Lecturer: A model chain of spins 1/2 is in the Gutzwiller-projected Fermi sea: the half-filled band of free electrons, with every configuration that contains a doubly occupied site removed. We want its lattice spacing a and the exchange constant J > 0 of H = J Σⱼ Sⱼ·Sⱼ₊₁, with spins in units of ħ. The readings are made for this exercise and rounded as data are. Three are energy-integrated scattering intensities, in arbitrary units, at wave numbers k along the chain:

k₁ = 2.0 nm⁻¹: I₁ = 157
k₂ = 7.0 nm⁻¹: I₂ = 1360
k₃ = 5.0 nm⁻¹: I₃ = 560

Each has a relative standard error s = 2 %. The fourth is the expectation value of H per unit length, u = −12.6 meV/nm, with a relative standard error s′ = 1 %. The errors are independent, the wave numbers are taken as error-free, and all three obey ka < π.

Student: An intensity in arbitrary units tells me nothing until you say what it measures.

Lecturer: Let C(r) = ⟨S₀ᶻ Sᵣᶻ⟩ be the correlation at a distance of r sites, and let S(q) = Σᵣ C(r) exp(−iqr), summed over all integers r of an infinite chain. Our premise is I(k) = A S(ka) with an unknown constant A. So the unknowns are a, A and J, and we need S(q) first.

Student: The projected state is no longer a Slater determinant. How do you get any correlation out of it?

Lecturer: From the probabilities of its configurations. Take a ring of N = 2M sites with M odd, and assign to site j the point zⱼ = exp(2πij/N) on the unit circle. Each spin species fills the M momenta nearest zero. These are consecutive, so its Slater determinant is a Vandermonde determinant, up to a phase and a normalisation. The modulus of that determinant is D(X), the product of the distances |zⱼ − zₗ| over all pairs in the occupied set X. After projection, if the up spins occupy X, the down spins occupy the complement Y. The configuration has the weight D(X)² D(Y)².

Student: That is still two sets of particles.

Lecturer: The product of the distances from one Nth root of unity to all the others is N, the modulus of the derivative of zᴺ − 1 at that root. Multiply this over the M points of X. Each pair within X occurs twice and each pair joining X to Y once, so D(X)² K = Nᴹ, where K is the product of the distances between the two sets. The same argument for Y gives D(Y)² K = Nᴹ. Hence D(Y) = D(X), and the weight is D(X)⁴. In terms of the angles θ₁, …, θ_M of the up spins it reads

W = ∏ (2 − 2 cos(θⱼ − θₗ))², over all pairs j < l.

This is the weight of the circular symplectic ensemble of random matrices.

Student: I object. The angles of that ensemble are continuous. Yours sit on a lattice, and half the sites are filled, so you cannot call the lattice fine.

Lecturer: We do not need it to be fine. Each angle appears in M − 1 factors, each with harmonics up to the second. So W contains exp(imθ) in any one angle with |m| ≤ 2(M − 1) = N − 2. For |m| < N, the average of exp(imθ) over the N lattice points equals its average over the circle: 1 for m = 0 and 0 otherwise. Also, W vanishes when two angles coincide, so the lattice sums may run without restriction. Every sum over an angle can therefore be replaced by an integral without error. The probability that sites 0 and r both carry an up spin, for 0 < r < N, is

P(r) = (2π/N)² R₂(2πr/N),

where R₂ is the pair density of the continuous ensemble, normalised so that its integral over both angles is M(M − 1). Dyson's theorem for this ensemble gives it as a function of the angle difference:

R₂(θ) = [f(0)² − f(θ)² + f′(θ) F(θ)]/(16π²),

f(θ) = sin(Mθ)/sin(θ/2) = 2 Σₘ cos[(m − 1/2)θ].

Here m runs from 1 to M, and F(θ) is the integral of f from 0 to θ.

Student: What survives at the lattice points?

Lecturer: At θ = 2πr/N we have f = 0 and f′ = M(−1)ʳ/sin(πr/N), while f(0) = N. Integrating the cosines gives F = 4 Σₘ sin[(2m − 1)πr/N]/(2m − 1). Now Sᶻ is the up-spin occupation minus 1/2, and that occupation has the mean 1/2, so the correlation is P(r) − 1/4. The term f(0)² cancels the 1/4 and leaves, on the ring,

C_N(r) = (−1)ʳ/[2N sin(πr/N)] × Σₘ sin[(2m − 1)πr/N]/(2m − 1).

For N = 6 and r = 1, this formula and the direct sum over configurations both give −0.1556.

For the infinite chain, hold r fixed and put t = (2m − 1)πr/N, which advances in steps of 2πr/N. The sum becomes half the integral of (sin t)/t from 0 to πr. That integral is the sine integral Si(πr). The denominator tends to 2πr, so

C(r) = (−1)ʳ Si(πr)/(4πr) for r ≠ 0, and C(0) = 1/4.

Student: And now I have to sum a series of sine integrals to get S(q)?

Lecturer: It is enough to check the Fourier coefficients of the answer,

S(q) = −(1/4) ln(1 − |q|/π) for |q| < π.

With v = 1 − |q|/π, the average of S(q) cos(qr) over the zone is

−[(−1)ʳ/4] ∫₀¹ ln v cos(πrv) dv.

Integrate by parts. The boundary terms vanish, and the integral equals −Si(πr)/(πr), which returns C(r). For r = 0 the integral is −1, which returns 1/4.

The energy follows too. Both spin species fill the same orbitals, so the Fermi sea is a singlet, and the projection commutes with the total spin. The three spin components therefore contribute equally, and the energy per bond is Jε with

ε = 3C(1) = −3 Si(π)/(4π) = −0.4421.

Student: Then to the data. A has no known value, and none of the readings is at the singularity q = π. Why should a be determined at all?

Lecturer: Because the curve changes shape on the way there. Put x = ka/π and L(x) = −ln(1 − x), so that I = A L(x)/4. The ratio of two readings is free of A:

I₂/I₁ = L(k₂a/π)/L(k₁a/π).

Student: A transcendental equation can have several roots, or none.

Lecturer: Look at the logarithmic slope

η(x) = d ln L/d ln x = x/[(1 − x) L(x)].

Since L = Σₙ xⁿ/n with n ≥ 1, η is the mean of n under the positive weights xⁿ/n. Its derivative with respect to ln x is the variance of n under those weights, which is positive. So η increases with x. Write η₁, η₂, η₃ for its values at the three readings. The derivative of ln(I₂/I₁) with respect to ln a is η₂ − η₁, positive because k₂ > k₁. The ratio thus rises steadily from k₂/k₁ as a → 0 to infinity as a → π/k₂. There is one root if I₂/I₁ exceeds k₂/k₁, and none otherwise.

Our ratio is 8.66, against k₂/k₁ = 3.5. Solving numerically gives x₂ = k₂a/π = 0.9315, hence x₁ = 0.2661, and

a = πx₂/k₂ = 0.418 nm,
A = 4I₁/L(x₁) = 2030.

The energy per length is u = Jε/a, so

J = ua/ε = 11.9 meV.

Student: I distrust that second reading. It lies on the steep part of the logarithm, where a small change has a large effect.

Lecturer: A small change of a has a large effect on I₂, and that is what pins a down. Let d₁ and d₂ be the relative errors δI₁/I₁ and δI₂/I₂. To first order in the errors,

d₁ = δA/A + η₁ δa/a,
d₂ = δA/A + η₂ δa/a.

Solving these gives

δa/a = (d₂ − d₁)/(η₂ − η₁),
δA/A = (η₂d₁ − η₁d₂)/(η₂ − η₁).

The two errors are independent and each has the variance s². With σ for a standard error,

σ(a)/a = √2 s/(η₂ − η₁),
σ(A)/A = s √(η₁² + η₂²)/(η₂ − η₁).

Here η₁ = 1.17 and η₂ = 5.07, so a is known to 0.73 % and A to 2.7 %. Had we used the third reading in place of the second, with η₃ = 1.82, the same formula would give the larger error of 4.4 % for a.

For the exchange constant, δJ/J = δu/u + δa/a. The error of u is independent of the intensities, so

σ(J)/J = √[s′² + (σ(a)/a)²] = 1.2 %.

Student: You fitted two intensities with two parameters. That doesn't test the logarithmic form.

Lecturer: The third intensity does. The fitted model predicts A L(k₃a/π)/4 = 555, and the reading is 560.

Student: So I combine the errors of A and a in quadrature and compare?

Lecturer: No, because both come from d₁ and d₂. Their relative errors have the covariance −s²(η₁ + η₂)/(η₂ − η₁)², which corresponds to a correlation coefficient of −0.85. Go back to the independent errors. The prediction has the relative error

δA/A + η₃ δa/a = (1 − w)d₁ + w d₂, with w = (η₃ − η₁)/(η₂ − η₁) = 0.165.

The third reading adds its own independent error. The logarithm of reading over prediction therefore has the standard error s √[1 + (1 − w)² + w²] = 2.6 %. Its value is 0.83 %, within one standard error, so the model passes this test.

The wave number k runs along the horizontal axis of this plot of I = A L(ka/π)/4, with a = 0.418 nm and A = 2030 held at their fitted values. At small k the curve follows the straight line Aka/(4π), which fixes only the product Aa; it is the bend toward the singularity at π/a = 7.52 nm⁻¹ that separates a from A. The curve passes through the first two readings by construction, while the third lies close to it without having entered the fit.

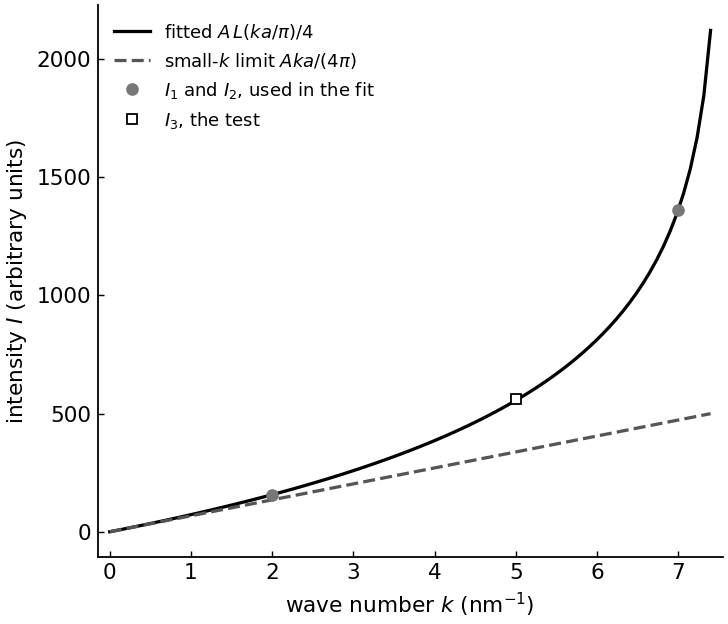

Student: But your state is not the ground state of H. The Bethe ansatz gives the Heisenberg chain the energy per bond (1/4 − ln 2)J = −0.4431 J, which is lower than your −0.4421 J. Wouldn't the energy reading expose the difference?

Lecturer: One energy fixes one unknown J, whichever coefficient we use, so it cannot choose between the states. With a held fixed, the Bethe coefficient lowers the inferred J by 0.23 %, less than its standard error.

Student: Then look at long distances. In the Heisenberg ground state the correlation falls asymptotically as (−1)ʳ √(ln r)/r. Does your state have that factor?

Lecturer: Write Si(πr) as π/2 minus the integral of (sin t)/t from πr to infinity, and integrate twice by parts. For a positive integer r,

Si(πr) = π/2 − (−1)ʳ/(πr) + remainder.

The remainder is twice the integral of (sin t)/t³ over that same range, so its modulus is below 1/(πr)². Thus r|C(r)| tends to 1/8. The decay is a pure 1/r, with no logarithm.

Here are two more readings made for the exercise. They are correlations G(r), in a second arbitrary unit, with independent relative standard errors s″ = 1 %:

r₁ = 4: G₁ = 296
r₂ = 40: G₂ = 31.2

Student: Then rG grows by 5.4 % between them, more than three times the standard error of that ratio. There is my logarithm.

Lecturer: Both distances are even, and at even r the sine integral approaches π/2 from below. The projected state itself predicts a growth of Si(πr₂)/Si(πr₁) − 1 = 4.7 %. To see what is left over, give the logarithm a free exponent λ in the trial form G(r) = B C(r)(ln r)^λ, with B unknown. The ratio of the readings removes B:

λ = ln[G₂C(r₁)/(G₁C(r₂))]/Λ, with Λ = ln(ln r₂/ln r₁) = 0.979.

Its error is δλ = (δG₂/G₂ − δG₁/G₁)/Λ, so σ(λ) = √2 s″/Λ. The data give

λ = 0.007 ± 0.014.

Zero lies within one standard error, and λ = 1/2 lies 34 standard errors away. Replacing C(r) by its limiting form (−1)ʳ/(8r) would have given λ = 0.054, with the approach of the sine integral to its limit mistaken for a logarithm.

Student: You chose the scale inside the logarithm, though. With ln(r/r₀) and a small r₀, the factor would hardly change between your two distances.

Lecturer: That objection holds. Then Λ = ln[ln(r₂/r₀)/ln(r₁/r₀)], which tends to zero as r₀ → 0, and σ(λ) grows without bound. The two readings reject the square root for r₀ = 1, but they cannot reject it for every scale. The absence of the logarithm in the projected Fermi sea rests on the derived limit r|C(r)| → 1/8. With that state as the premise, the readings are consistent with one another, and the model chain has

a = 0.418 ± 0.003 nm and J = 11.91 ± 0.15 meV.